Appendix. Range and straggles of Al in amorphised SiC from the moments of a tilted implant

Problem

A trajectory calculation follows 10000 Al ions that enter amorphised SiC at a tilt θ = 60° from the surface normal. Depth z is counted from the surface plane into the target. The lateral axis x lies in the surface, along the projection of the beam's direction of travel. The calculation returns the sample mean of z and the sample variances and covariance of z and x, the last three with divisor N − 1. The values were made for this exercise and rounded:

mean depth, m = 260.7 nm
depth variance, V = 5830 nm²
depth-lateral covariance, C = 1510 nm²
lateral variance, W = 7480 nm²

Find the projected range Rₚ, the straggle σₚ along the beam and the straggle σₗ across it, with their errors. Use m, V and C for the inference and keep W for a check.

Model

The target is homogeneous and isotropic, so the distribution of stopping points, referred to the beam axis, does not depend on θ. The ions start at the origin, and the material is taken to fill both sides of the plane z = 0, so that no ion is lost and the moments are those of the complete distribution. An ion stops at a distance Rₚ + p along the beam and at a distance a across it, in the plane of incidence. The deviations p and a are independent Gaussian variables of zero mean and variances σₚ² and σₗ². The displacement normal to the plane of incidence enters neither x nor z.

The beam direction has the components (sin θ, cos θ) along (x, z), and the transverse direction is (cos θ, −sin θ). Hence

x = (Rₚ + p) sin θ + a cos θ
z = (Rₚ + p) cos θ − a sin θ.   (1)

Averaging, with ⟨pa⟩ = 0, gives

m = Rₚ cos θ
V = σₚ² cos² θ + σₗ² sin² θ
C = (σₚ² − σₗ²) sin θ cos θ.   (2)

The linear map from (σₚ², σₗ²) to (V, C) has the determinant −sin θ cos θ. For 0 < θ < π/2 it is non-zero, and the data fix both straggles. At θ = 0 the covariance vanishes and V = σₚ², so σₗ cannot be inferred from m, V and C.

Inversion

Let ζ and ξ be the deviations of z and x from their means, and let t = tan θ. From (1),

ζ + tξ = p/cos θ
ζ − ξ/t = −a/sin θ.

Multiplying each line by ζ = p cos θ − a sin θ gives, ion by ion,

ζ² + tζξ = p² − t pa
ζ² − ζξ/t = a² − pa/t.   (3)

The averages of (3), together with the first line of (2), yield

Rₚ = m/cos θ
σₚ² = V + C tan θ
σₗ² = V − C cot θ.   (4)

The data give

σₚ² = 8445 nm²
σₗ² = 4958 nm²

and therefore

Rₚ = 521.4 nm
σₚ = 91.9 nm
σₗ = 70.4 nm.

The inferred Gaussian places a fraction ½ erfc(m/(√2 √V)) = 3.2 × 10⁻⁴ of the stopping points at z < 0, outside a target that ends at the surface plane.

Sampling errors

The ions are independent draws. For Gaussian variables, Cochran's theorem lets the centred sums over N ions be replaced by sums over n = N − 1 independent pairs (p, a) of zero mean and unchanged variances. One such pair has

Var(p²) = 2σₚ⁴
Var(a²) = 2σₗ⁴
Var(pa) = σₚ²σₗ²,

and the three quantities p², a² and pa are mutually uncorrelated. The right-hand sides of (3) then give the variances and the covariance of the estimates:

Var(σₚ²) = (2σₚ⁴ + t²σₚ²σₗ²)/n
Var(σₗ²) = (2σₗ⁴ + σₚ²σₗ²/t²)/n
Cov(σₚ², σₗ²) = σₚ²σₗ²/n.   (5)

The covariance is positive, so the errors of the two squared straggles are positively correlated.

To first order, the standard error of a straggle is that of its square divided by twice the straggle. The relative errors are

δσₚ/σₚ = √[(2 + t²σₗ²/σₚ²)/(4n)]
δσₗ/σₗ = √[(2 + σₚ²/(t²σₗ²))/(4n)].   (6)

At fixed n, the first grows with tilt and the second falls. They are equal at tan θ = σₚ/σₗ, which is 52.5° for the inferred values. The tilt of the exercise is larger, so σₚ has the larger relative error.

Equation (6) is plotted against the tilt, with n = 9999 and the straggles held at the inferred values σₚ = 91.9 nm and σₗ = 70.4 nm. The error of σₗ rises steeply towards small tilts and that of σₚ towards large ones. The vertical lines mark the crossing and the tilt of the exercise.

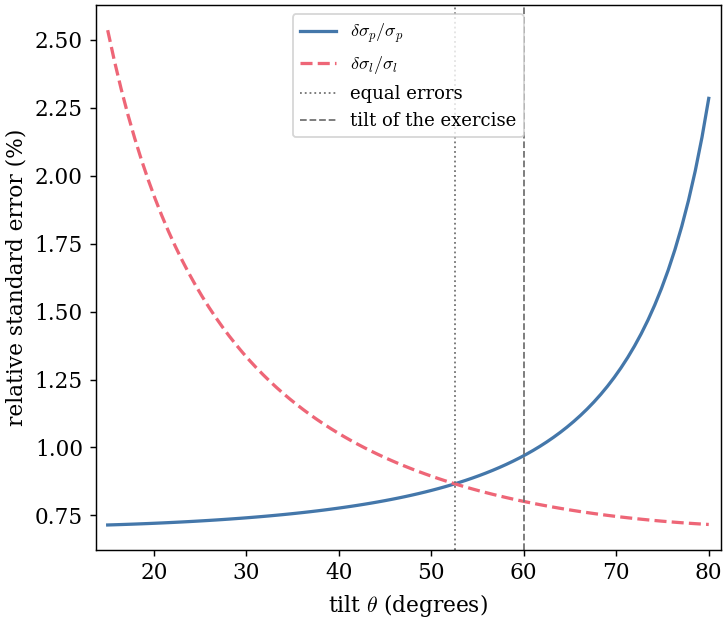

The sample mean has the variance V/N, hence δRₚ = √(V/N)/cos θ. With the inferred values in place of the true ones, the standard errors are

δRₚ = 1.5 nm
δσₚ = 0.89 nm
δσₗ = 0.56 nm.

Rounding errors

The mean is rounded to within r₁ = 0.05 nm, and V and C each to within r₂ = 5 nm². Equation (4) bounds the error of Rₚ by r₁/cos θ. If the rounding errors of V and C have the least favourable signs, the errors of σₚ² and σₗ² reach (1 + t)r₂ and (1 + 1/t)r₂. To first order the bounds are

for Rₚ: 0.10 nm
for σₚ: 0.074 nm
for σₗ: 0.056 nm.

Each is smaller than the corresponding sampling error.

Error of the tilt

Suppose that the tilt used in the inversion should have been θ + ε, with ε in radians. At fixed data, differentiation of (4) gives the first-order corrections

ΔRₚ = Rₚ ε tan θ
Δσₚ = Cε/(2σₚ cos² θ)
Δσₗ = Cε/(2σₗ sin² θ).   (7)

For an assumed offset of 0.5° these are

ΔRₚ = 7.9 nm
Δσₚ = 0.29 nm
Δσₗ = 0.12 nm.

This offset changes Rₚ by more than its sampling error, but changes each straggle by less than its sampling error. The three corrections share the sign of ε, because C is positive here.

Check with the lateral variance

Equation (1) also gives, ion by ion,

ξ² − ζ² − (t − 1/t)ζξ = pa/(sin θ cos θ).   (8)

Since ⟨pa⟩ = 0, the model predicts

W = V + (t − 1/t)C = 7574 nm².

The difference between the supplied and the predicted W is −94 nm². By (8) and the variance of pa, its standard error is σₚσₗ/(√n sin θ cos θ) = 150 nm². The difference is smaller in magnitude than this standard error, so the fourth datum is consistent with uncorrelated p and a at the stated tilt.

Result

With sampling errors of one standard deviation and the stated tilt taken as correct, the model parameters are

Rₚ = 521.4 ± 1.5 nm
σₚ = 91.9 ± 0.9 nm
σₗ = 70.4 ± 0.6 nm.

They describe the made-up data set under the premises of the model.